# Appendix: Critical thickness for electronic reconstruction of a polar oxide film

**Conventions and premises.** SI units are used, $e>0$ is the elementary charge, and $z$ points from the substrate into the film. The film is a perovskite with formal charges 3+ on both cations and 2− on oxygen. It grows coherently on the $\mathrm{TiO_2}$-terminated (001) face of $\mathrm{SrTiO_3}$, with a square in-plane cell of side $a$ and a period $c$ along $z$. It consists of $N$ complete cells, so its thickness is $t=Nc$.

Charges are averaged over each atomic plane, and neighbouring planes are $c/2$ apart. The displacement $D$ has the formal charges and any transferred carriers as its sources. All further electronic and lattice response is linear and is contained in one absolute permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. This value holds from the last $\mathrm{TiO_2}$ plane of the substrate to the film surface. The whole stack is neutral, and no external field acts on it.

## Problem 1. Charges of the planes

Find the formal charge per area of each (001) plane in $\mathrm{LaGaO_3}$ and in $\mathrm{SrTiO_3}$.

**Solution.** Each plane holds one formula group per area $a^2$. The sums of formal charges are

- $\mathrm{LaO}$: $3-2=+1$
- $\mathrm{GaO_2}$: $3-4=-1$
- $\mathrm{SrO}$: $2-2=0$
- $\mathrm{TiO_2}$: $4-4=0$

The film planes therefore carry $+s$ and $-s$ in turn, with
$$s=\frac{e}{a^2},$$
while the substrate planes are neutral. On the $\mathrm{TiO_2}$ termination the film starts with $\mathrm{LaO}$, and each complete cell ends with $\mathrm{GaO_2}$.

## Problem 2. Potential drop across the film

Find the mean displacement in the film and the potential drop $V$ from the interface to the surface before any carriers are transferred.

**Solution.** Put the first $\mathrm{LaO}$ plane at $z=0$. The positive planes lie at $z=mc$ and the negative ones at $z=(m+\tfrac12)c$, with $m=0,\dots,N-1$. By Gauss's law $D$ jumps by the charge per area of each plane it crosses. Since $D=0$ below the film,
$$D=\begin{cases}s & \text{from a LaO plane up to the next GaO}_2\text{ plane},\\ 0 & \text{from a GaO}_2\text{ plane up to the next LaO plane}.\end{cases}$$

Each value fills half of a period. The mean displacement is the uncompensated polar charge per area,
$$\sigma=\frac{s}{2}=\frac{e}{2a^2}.$$

The field $D/\varepsilon$ points along $+z$, so the potential falls towards the surface. Each cell contributes $(c/2)(s/\varepsilon)$, and $N$ cells give
$$V=N\,\frac{c}{2}\,\frac{s}{\varepsilon}=\frac{\sigma t}{\varepsilon}.$$

The dipole moment of the stack gives the same drop:
$$V=-\frac1\varepsilon\sum_{m=0}^{N-1}\left[s\,mc-s\left(m+\tfrac12\right)c\right]=\frac{Nsc}{2\varepsilon}.$$

The factor $\tfrac12$ in $\sigma$ thus comes from the alternation of the field, although each plane carries a full charge $e$ per cell.

## Problem 3. Energy of a transferred charge

Let $n$ electrons per area move from the last $\mathrm{GaO_2}$ plane to the last $\mathrm{TiO_2}$ plane of the substrate. Find the gap that this transfer must cross, the new potential drop, and the energy per area.

**Solution.** An electron has the electrostatic energy $-e\phi$. Because $\phi$ falls towards the surface, the film's valence edge is highest at the surface. The lowest empty states are taken to be those of the substrate conduction band at the interface. The relevant gap, defined for the band line-up without a potential drop, is
$$E_g=E_c^{\rm sub}-E_v^{\rm film}=E_g^{\rm sub}-\delta_v,\qquad \delta_v=E_v^{\rm film}-E_v^{\rm sub}.$$
It is the band gap of the substrate reduced by the valence-band offset. Each transferred electron is assigned this same cost $E_g>0$, so band-filling energy and carrier entropy are left out of the model.

The transfer places $-en$ at $z=-c/2$ and $+en$ at $z=(N-\tfrac12)c$. These planes are exactly $Nc=t$ apart. Between them $D$ is lowered by $en$ everywhere, so it alternates between $-en$ and $s-en$, each over a total length $t/2$. The drop becomes
$$V(n)=\frac{t}{2\varepsilon}\left[(s-en)-en\right]=\frac{(\sigma-en)\,t}{\varepsilon}.$$

The field energy per area is the integral of $D^2/(2\varepsilon)$. With $s=2\sigma$,
$$\frac{t}{4\varepsilon}\left[(2\sigma-en)^2+(en)^2\right]=\frac{t}{2\varepsilon}\left[\sigma^2+(\sigma-en)^2\right].$$

Adding the cost of crossing the gap gives
$$u(n)=\frac{t}{2\varepsilon}\left[\sigma^2+(\sigma-en)^2\right]+nE_g .$$

The term in $\sigma^2$ is the energy of the alternating part of the field. It does not depend on $n$ and has no influence on the transfer.

## Problem 4. The critical thickness

Minimise $u(n)$ for $n\ge0$. Find the thickness at which transfer starts, and the density and potential drop beyond it.

**Solution.** The derivatives are
$$\frac{du}{dn}=E_g-\frac{e(\sigma-en)t}{\varepsilon}=E_g-eV(n),\qquad \frac{d^2u}{dn^2}=\frac{e^2t}{\varepsilon}>0 .$$

The energy is convex, so its minimum on $n\ge0$ is unique. If $du/dn\ge0$ at $n=0$, the minimum is at $n=0$. Transfer lowers the energy when $e\sigma t/\varepsilon>E_g$, that is, when $t$ exceeds
$$\boxed{t_c=\frac{\varepsilon E_g}{e\sigma}=\frac{2a^2\varepsilon E_g}{e^2}}$$

For $t>t_c$ the condition $du/dn=0$ gives
$$n(t)=\frac{\sigma}{e}\left(1-\frac{t_c}{t}\right),\qquad V=\frac{E_g}{e}.$$

The density rises continuously from zero at $t_c$. Beyond $t_c$ the drop stays at $E_g/e$, since each added layer is met by further transfer. For $t\to\infty$ the density tends to $\sigma/e=1/(2a^2)$, which is half an electron per in-plane cell.

Films of complete cells have $t=Nc$. The first such film with $n>0$ has
$$N_{\rm on}=\left\lfloor\frac{t_c}{c}\right\rfloor+1 .$$

## Problem 5. A film with charged donors at its surface

Suppose the last $\mathrm{GaO_2}$ plane holds a fixed density of ionised donors. They have supplied $n_d$ electrons per area to the last $\mathrm{TiO_2}$ plane, with $en_d<\sigma$. Find the new critical thickness, and the $n_d$ that prevents transfer from the valence band up to a chosen thickness $t>t_c$.

**Solution.** The donor charge and its electrons sit on the same two planes as the carriers in Problem 3. They replace $\sigma$ by $\sigma-en_d$ in the potential drop. Transfer from the valence band now starts at
$$t_c'=\frac{\varepsilon E_g}{e(\sigma-en_d)}=\frac{t_c}{1-en_d/\sigma}.$$

Setting $t_c'=t$ and solving for the donor density gives
$$n_d=\frac{\sigma}{e}\left(1-\frac{t_c}{t}\right).$$

This equals the density $n(t)$ that a donor-free film transfers at the same thickness. Donors therefore delay the transfer from the valence band by supplying the compensating electrons themselves. The charge that enters $t_c$ is the part of the polar charge that is still uncompensated.

## Problem 6. $\mathrm{LaGaO_3}$ on $\mathrm{SrTiO_3}$(001)

Apply the result to a donor-free $\mathrm{LaGaO_3}$ film. Find $t_c$, the first complete cell with transferred charge, and the carrier density for several thicknesses. For an incorporated La flux of 2 × 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$, with the other elements supplied in stoichiometric proportion, find the deposition time to this cell.

**Data.** Coherent growth sets $a$ equal to the lattice constant of $\mathrm{SrTiO_3}$, 3.905 Å (room temperature, compiled value, Zhang 2017). The film is described by three assumed model parameters: a period $c$ = 3.9 Å, a relative permittivity $\varepsilon_r$ = 25, and an interfacial gap $E_g$ = 3.0 eV. The thicknesses and densities below are therefore results of this model.

**Solution.** The polar charge is
$$\sigma=\frac{e}{2a^2},$$
or 0.525 $\mathrm{C\,m^{-2}}$. The mean field $\sigma/\varepsilon$ is 2.37 $\mathrm{V\,nm^{-1}}$, and each cell adds 0.926 V to the drop. The critical thickness is
$$t_c=\frac{\varepsilon_r\varepsilon_0E_g}{e\sigma},$$
or 12.6 Å, which corresponds to 3.24 cells. The first complete cell with transferred charge is thus number 4.

The table compares the drop without transfer, $\sigma t/\varepsilon$, with the drop at the energy minimum.

| $N$ | $t$ (Å) | $\sigma t/\varepsilon$ (V) | $n$ ($\mathrm{cm^{-2}}$) | $V$ at the minimum (V) |
|---|---|---|---|---|
| 2 | 7.80 | 1.85 | 0 | 1.85 |
| 3 | 11.7 | 2.78 | 0 | 2.78 |
| 4 | 15.6 | 3.70 | 6.22 × 10¹³ | 3 |
| 5 | 19.5 | 4.63 | 1.15 × 10¹⁴ | 3 |
| 6 | 23.4 | 5.55 | 1.51 × 10¹⁴ | 3 |
| 8 | 31.2 | 7.40 | 1.95 × 10¹⁴ | 3 |

The limiting density for a thick film is $1/(2a^2)$, or 3.28 × 10¹⁴ $\mathrm{cm^{-2}}$. By Problem 5, a surface-donor density equal to the entry for $N=8$ would move the critical thickness to eight cells.

The plot below shows the density $n$ at the energy minimum for the donor-free film, with $t$ treated as continuous and with $a$ = 3.905 Å, $\varepsilon_r$ = 25 and $E_g$ = 3.0 eV held fixed. The density is zero up to $t_c$, rises most steeply just beyond it, and then approaches $1/(2a^2)$ only slowly.

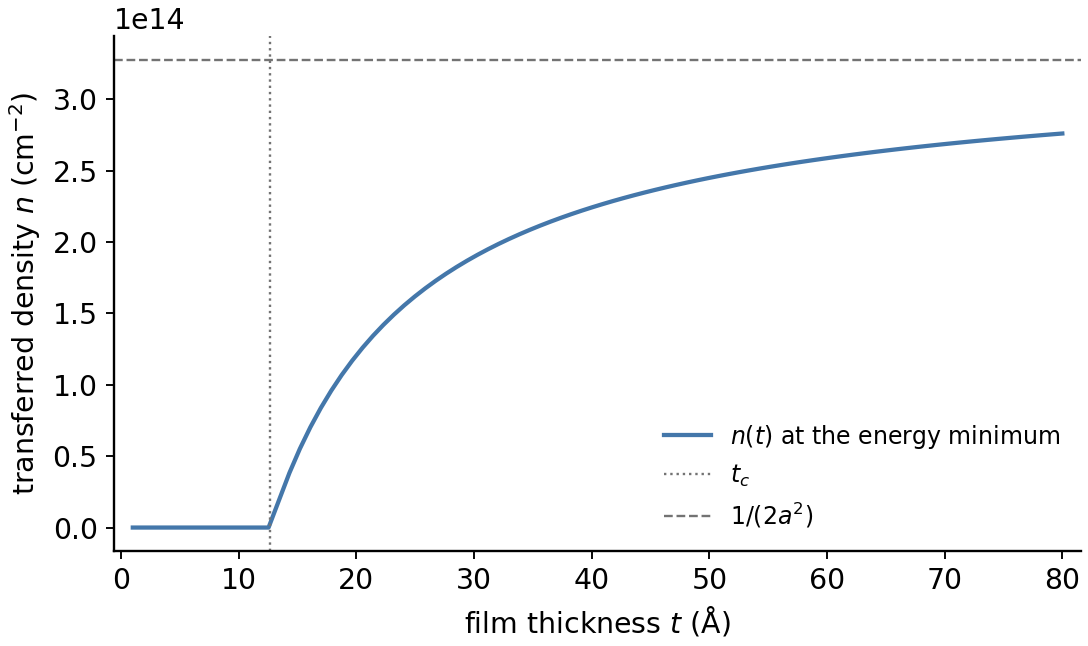

The onset at the fourth cell requires $3\le t_c/c<4$. With $a$, $c$ and $E_g$ held at the values above, this means
$$\frac{3e\sigma c}{\varepsilon_0E_g}\le\varepsilon_r<\frac{4e\sigma c}{\varepsilon_0E_g},$$
a range from 23.1 to 30.9. The permittivity in this condition belongs to the film. That of the substrate below its last $\mathrm{TiO_2}$ plane does not enter, because $D=0$ there both before and after the transfer.

Each cell contains one La atom per area $a^2$, so the deposition time to the onset is
$$\tau=\frac{N_{\rm on}}{a^2J_{\rm La}},$$
or 131 s.